Spin-dependent hopping and polaronic magnetoresistance

Model and conventions

The system is La0.7Ca0.3MnO₃ above its Curie temperature, treated as a mean-field model. With ionic charges La³⁺, Ca²⁺ and O²⁻, a calcium fraction x leaves a fraction x of the manganese ions as Mn⁴⁺ and 1 − x as Mn³⁺. The three d electrons of Mn⁴⁺ form a core of spin S = 3/2. Mn³⁺ has the same core plus one mobile electron, for which a single orbital per ion is assumed. Strong Hund coupling admits only states in which this electron and its core form the spin S + 1/2.

In an elementary hop the electron moves from an occupied ion a to an empty ion b, and the hole polaron moves the other way. S_a denotes the total spin of ion a, of size S + 1/2, and S_b the core spin of ion b, of size S. The transfer energy between fully parallel ions is J > 0.

In mean field the ions are independent, and each has the spin energy −bSᶻ with the same b. The z axis points along the spin direction favoured by the field. With y = b/(k_B T), an ion of spin j has the polarisation

m_j = ⟨Sᶻ⟩/j = [(j + 1/2) coth((j + 1/2)y) − (1/2) coth(y/2)]/j.

Let m_a be its value for j = S + 1/2 and m_b its value for j = S. For small y they are (S + 3/2)y/3 and (S + 1)y/3.

A hop conserves the total Sᶻ of the pair, so the spin energy is the same before and after it. The non-adiabatic rate is therefore

w = A J² ⟨c²⟩,

where Jc is the transfer energy in a given spin state and A contains the lattice factors, taken as independent of field. The carrier density and the hop length are also held fixed, and the conductivity is taken as proportional to w. The magnetoresistance is then

−Δρ/ρ = [ρ(0) − ρ(B)]/ρ(0) = 1 − w(0)/w(B).

An attempt that is wrong

The argument in this section contains an error, and its results are false for S = 3/2.

Let the two ionic spins enclose an angle θ. The electron spin follows its core, so

J_ij = J cos(θ/2), or c = cos(θ/2).

Since cos²(θ/2) = (1 + cos θ)/2 and independent ions have ⟨cos θ⟩ = m_a m_b,

w = A J² (1 + m_a m_b)/2 (wrong).

The magnetoresistance follows as

−Δρ/ρ = m_a m_b/(1 + m_a m_b) (wrong).

For equal polarisations m the rate is proportional to (1 + m²)/2. For antiparallel, fully polarised sublattices m_a m_b = −1, and the hop is blocked.

In the adiabatic regime the barrier is lowered by J cos(θ/2). To lowest order in the polarisations, u = cos θ has the probability density (1 + 3m_a m_b u)/2 between −1 and 1. The mean lowering is then

J⟨cos(θ/2)⟩ = J(2/3 + (2/5) m_a m_b) (wrong).

The symptom

The blocked hop can be checked on a single state. Let ion a be fully polarised upwards and core b fully polarised downwards. The mobile electron then has spin up. When it arrives at b, the combined state of electron and core has Sᶻ = −S + 1/2. The permitted multiplet of spin S + 1/2 contains a state with this Sᶻ, and the squared Clebsch–Gordan coefficient between the two is

1/(2S + 1) = 1/4.

The hop thus has a quarter of the parallel rate, whereas the attempt gives zero.

The faulty line

The error is in the line J_ij = J cos(θ/2). It treats the core spins as classical vectors with a definite angle between them. For finite S the transfer energy depends on the total spin S0 of the pair, including the mobile electron:

J_ij = J (S0 + 1/2)/(2S + 1), with S0 = 1/2, 3/2, …, 2S + 1/2.

Its smallest value is J/(2S + 1), which is not zero.

The mended derivation

Step 1: the transfer energy. Let s be the spin of the mobile electron. The operator

P_b = (S + 1 + 2 s·S_b)/(2S + 1)

projects onto the permitted states at ion b. Indeed 2 s·S_b equals S when electron and core form the spin S + 1/2, and −(S + 1) when they form S − 1/2, so P_b is 1 in the first case and 0 in the second.

The transfer leaves s and both cores unchanged. Summed over the final spin states, the squared transfer energy from an initial state is therefore J²⟨P_b⟩, so ⟨c²⟩ = ⟨P_b⟩. Within the permitted states of ion a, the projection theorem replaces s by S_a/(2S + 1). Hence

c² = [(S + 1)(2S + 1) + 2 S_a·S_b]/(2S + 1)².

The total spin obeys

S0(S0 + 1) = (S + 1/2)(S + 3/2) + S(S + 1) + 2 S_a·S_b.

Adding 1/4 to both sides gives (S0 + 1/2)² = (S + 1)(2S + 1) + 2 S_a·S_b, and so

c = (S0 + 1/2)/(2S + 1).

Step 2: the non-adiabatic rate. For independent ions polarised along z, ⟨S_a·S_b⟩ = S(S + 1/2) m_a m_b. Inserted in c², this gives

w = A J² (S + 1 + S m_a m_b)/(2S + 1).

For S = 3/2 the last factor is (5 + 3m_a m_b)/8. It equals 1 for parallel, fully polarised ions and 5/8 without polarisation. For antiparallel, fully polarised ions it equals 1/4, in agreement with the single-state check. In the limit S → ∞ at fixed polarisations it becomes (1 + m_a m_b)/2, the expression of the wrong attempt.

Step 3: the magnetoresistance. The ratio w(B)/w(0) is 1 + S m_a m_b/(S + 1), so

−Δρ/ρ = S m_a m_b/(S + 1 + S m_a m_b).

To leading order this is (3/5) m_a m_b for S = 3/2. For small y both polarisations and the magnetisation M are proportional to y. The magnetoresistance is then proportional to (M/M_s)², where M_s is the saturation magnetisation.

Step 4: the adiabatic barrier. For given S0 and total Sᶻ there is one permitted state with the electron on a and one with it on b. Let U be the barrier for J → 0. At the crossing point the two states are degenerate, and the coupling lowers the lower one by Jc. At the minima they are separated in energy, and the shift starts at second order in J. To first order the barrier is therefore U − Jc.

The mean of c requires the distribution of S0. Put n = S0 + 1/2 and N = 2S + 1. Summing the weights exp(y Sᶻ) over the states of one S0 gives sinh(ny)/sinh(y/2), so the probability of n is

p_n = sinh(ny)/Σ_k sinh(ky), with n and k running from 1 to N.

With A_r = Σ_n nʳ, expansion to second order in y yields

⟨n⟩ = A₂/A₁ + (y²/6)(A₄/A₁ − A₂A₃/A₁²).

To the same order m_a m_b = (S + 1)(S + 3/2)y²/9. Eliminating y² and evaluating the sums gives the mean barrier

⟨E_a⟩ = U − J [ (4S + 3)/(3(2S + 1)) + S(4S + 3) m_a m_b/(5(S + 1)(2S + 1)) ].

For S = 3/2 the bracket is 3/4 + 0.27 m_a m_b. The part that depends on the polarisations is again proportional to J(M/M_s)² for small y.

The size of the error at 5 T

Take a temperature of 270 K and a field of 5 T acting on the spins. The model is given an assumed Curie temperature T_C of 250 K and an assumed g factor of 2 for both ions. The mean field is b = gμ_B B + Kσ, where K is the molecular-field constant and

σ = (1 − x)(S + 1/2)m_a + xS m_b

is the mean spin per manganese ion. For small y, σ = Cy with

C = [(1 − x)(S + 1/2)(S + 3/2) + xS(S + 1)]/3.

A spontaneous solution of infinitesimal size requires k_B T_C = KC. This fixes K, and the condition for y becomes

y = gμ_B B/(k_B T) + (T_C/T) σ(y)/C.

Its numerical solution is y = 0.255. The polarisations are m_a = 0.248 and m_b = 0.209, with the product m_a m_b = 0.0519. Both treatments use this same product, so their difference comes from the transfer factor alone.

Quantity | Wrong attempt | Mended result
Zero-field w/(AJ²) | 1/2 | 5/8
−Δρ/ρ at 5 T, in % | 4.93 | 3.02
Antiparallel rate relative to parallel rate | 0 | 1/4

The slip overstates the magnetoresistance by 1.91 percentage points, or by a factor of 1.63. In general this factor is

(S + 1 + S m_a m_b)/[S(1 + m_a m_b)],

which tends to (S + 1)/S = 5/3 as the polarisations vanish. The error therefore does not disappear in a weak field. The classical expression starts from too small a zero-field rate and attaches too large a field-dependent term to it.

Step 3 is illustrated by plotting the magnetoresistance for S = 3/2 against the field, with T = 270 K, T_C = 250 K, g = 2 and x = 0.3 held fixed. The wrong attempt lies above the mended result over the whole range shown, and the gap between them widens as the field grows.

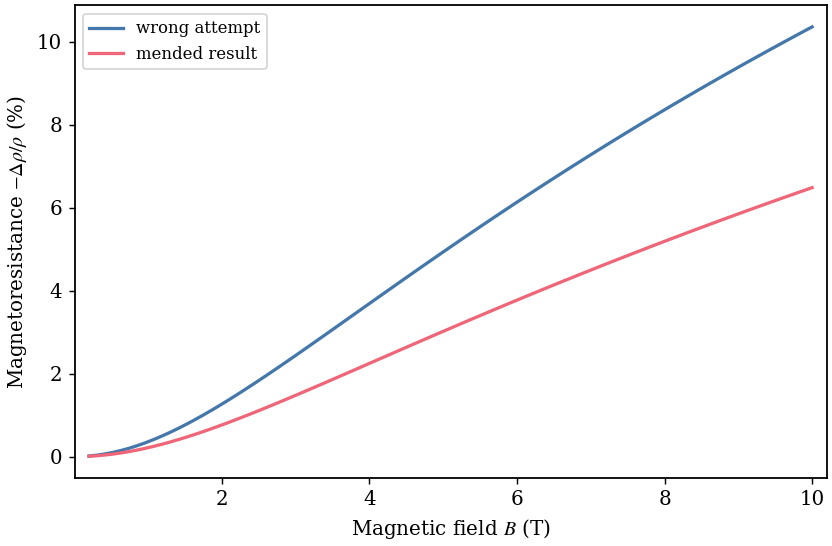

The adiabatic barrier shows the same tendency. For an assumed J of 50 meV, the expansion to second order in y gives a field-induced lowering of the mean barrier of 0.700 meV, while the wrong attempt gives 1.04 meV. The slip overstates this lowering by a factor of 1.48.